## Appendix: Limits and scaling of the dimer–adatom–stacking-fault family

### Conventions and counts

A cell of the family on a diamond-type (111) surface has $N\times N$ primitive surface cells, with $N=2n+1$ and $n=1,2,\dots$ One triangular half of the cell is faulted. The atom count covers the adatoms and the two layers of the outermost bilayer; everything below is complete.

The geometry supplies four premises:

- Each half has a triangle of upper-layer atoms with rows of $1,2,\dots,2n$, so the cell has $2n(2n+1)$ of them.
- Each half has a triangle of adatoms with rows of $1,2,\dots,n$, so the cell has $n(n+1)$. Each adatom binds three upper-layer atoms.
- Three domain walls per cell carry $n$ dimers each.
- The lower layer lacks one atom, at the corner hole, and has $N^2-1$ atoms. The atom beneath the hole has one dangling bond.

The upper-layer atoms without an adatom are the rest atoms, $2n(2n+1)-3n(n+1)=n(n-1)$ in number. Adatoms, rest atoms and the corner atom have one dangling bond each. The atoms in excess of a bulk bilayer follow from
$$n(n+1)+2n(2n+1)+(N^2-1)-2N^2=n^2-n-2 .$$

In a neutral cell each dangling bond brings one electron. If the rest-atom and corner states lie below the adatom states and take two electrons each, the adatoms keep
$$2n^2+1-2[n(n-1)+1]=2n-1 .$$

| Quantity per cell | In $n$ | In $N$ | 5×5 |
|---|---|---|---|
| Adatoms | $n(n+1)$ | $(N^2-1)/4$ | 6 |
| Rest atoms | $n(n-1)$ | $(N-1)(N-3)/4$ | 2 |
| Dimers | $3n$ | $3(N-1)/2$ | 6 |
| Corner holes | $1$ | $1$ | 1 |
| Dangling bonds | $2n^2+1$ | $(N^2-2N+3)/2$ | 9 |
| Excess atoms | $n^2-n-2$ | $(N-5)(N+1)/4$ | 0 |
| Adatom electrons | $2n-1$ | $N-2$ | 3 |

The last count is odd. In a model of independent electrons with spin-degenerate bands, a full band holds two electrons per cell, so at least one band is partly filled.

### Small and large cells

The counts are pure numbers, so $N$ alone sets their ratios. Per primitive surface cell, the number of dangling bonds is
$$\rho=\frac12-\frac1N+\frac{3}{2N^2}.$$
The area term gives the limit $1/2$, and the walls give the leading correction $-1/N$. Since $d\rho/dN=(N-3)/N^3$, the smallest value is $1/3$, at $N=3$. The 5×5 cell has $\rho=$ 0.360.

The excess per primitive cell, $1/4-1/N-5/(4N^2)$, changes sign at $N=5$: smaller cells lack atoms and larger ones need extra atoms.

The electrons per adatom are
$$\nu=\frac{4(N-2)}{N^2-1}=\frac4N-\frac8{N^2}+O(N^{-3}),$$
so the adatom states empty as the cell grows. The adatom electrons per primitive cell, $(N-2)/N^2$, fall with $N$ beyond $N=4$. As $3/25>1/9$, the 5×5 cell has the largest value in the family. With an assumed surface lattice parameter $a=$ 0.4 nm, its electron density is $3/(25A_1)=$ 8.66 × 10¹³ cm$^{-2}$, where $A_1=\sqrt3a^2/2$.

### Energy crossovers

Consider a model with additive costs $\varepsilon_d$ per dangling bond, $\varepsilon_m$ per dimer and $\varepsilon_f$ per faulted upper-layer atom, without entropy. Atoms come from a reservoir whose chemical potential exceeds that of the bulk crystal by $\Delta\mu$. Three energy ratios and $N$ then determine the scaled energy. Per primitive cell,
$$\omega=\frac{\varepsilon_d+\varepsilon_f}{2}-\frac{\Delta\mu}{4}-\frac{\beta-\Delta\mu}{N}+\frac{\gamma+5\Delta\mu/4}{N^2},$$
$$\beta=\varepsilon_d-\tfrac32\varepsilon_m+\tfrac12\varepsilon_f,\qquad \gamma=\tfrac32(\varepsilon_d-\varepsilon_m).$$

Let $\gamma+5\Delta\mu/4>0$. Then $\omega$ is convex in $1/N$, and comparison with neighbouring sizes finds the minimum. Sizes $N$ and $N+2$ are degenerate when
$$\frac{\beta-\Delta\mu}{\gamma+5\Delta\mu/4}=s_N,\qquad s_N=\frac1N+\frac1{N+2}.$$
The regimes follow:

- **Small cells:** a ratio above $s_3=8/15$ selects 3×3.
- **5×5:** the ratio lies between $s_5=12/35$ and $8/15$.
- **Large cells:** as $\Delta\mu$ approaches $\beta$ from below, with $\beta>0$, the continuous optimum $N^*=2(\gamma+5\Delta\mu/4)/(\beta-\Delta\mu)$ diverges. For $\Delta\mu\ge\beta$, $\omega$ falls with $N$ and no finite size is optimal.

At $\Delta\mu=0$ the crossover dimer cost is
$$\varepsilon_m=\frac{(2-3s_N)\varepsilon_d+\varepsilon_f}{3(1-s_N)} .$$
For assumed $\varepsilon_d=$ 1 eV and $\varepsilon_f=$ 0.05 eV, the model's 5×5 window runs from 0.321 to 0.518 eV. An assumed $\varepsilon_m=$ 0.45 eV lies inside it and gives $N^*=$ 4.71.

At fixed costs, the crossover in supply is
$$\Delta\mu_N=\frac{\beta-s_N\gamma}{1+5s_N/4}.$$
The same parameters place 5×5 between $\Delta\mu=$ −0.0540 and 0.0470 eV. Its own energy per cell does not depend on $\Delta\mu$, because its excess is zero; the neighbours move.

$\Delta\mu$ is varied in the plot of $\omega$ for the three smallest cells, with $\varepsilon_d=$ 1 eV, $\varepsilon_m=$ 0.45 eV and $\varepsilon_f=$ 0.05 eV held fixed. The 5×5 line is level, while the 3×3 line rises and the 7×7 line falls. They cross it at −54.0 and 47.0 meV, and between these values 5×5 is lowest.

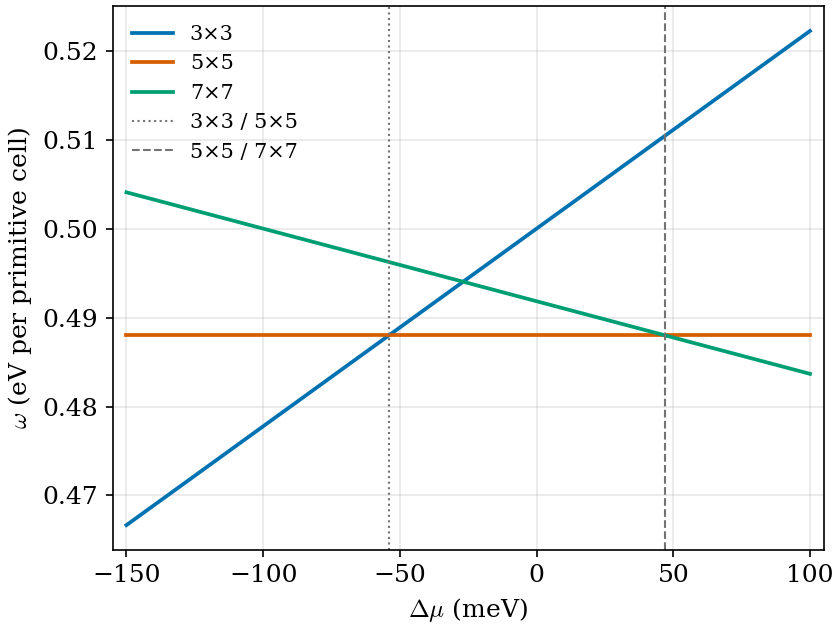

### Doping crossover

Let uniform, fully ionised donors of density $N_D$ be depleted to a depth $W$, with all their electrons transferred to adatom states. For band bending $\phi$, Poisson's equation gives $\phi=eN_DW^2/(2\epsilon_r\epsilon_0)$. The transfer per cell is
$$t=N^2A_1N_DW=\sqrt{N_D/N_1},\qquad N_1=\frac{e}{2\epsilon_r\epsilon_0\phi N^4A_1^2}.$$
The adatoms then hold $2n-1+t$ electrons on average. For $N_D\ll N_1$ the leading correction grows as $\sqrt{N_D}$; at $N_D=N_1$ one added electron makes the count even.

With $\epsilon_r=$ 11.7 for silicon (compiled value, Ioffe Institute, 300 K), assumed $\phi=$ 0.5 V and assumed $N_D=$ 10¹⁷ cm$^{-3}$, the 5×5 model gives $t=$ 0.0279 and a crossover at $N_1=$ 1.29 × 10²⁰ cm$^{-3}$.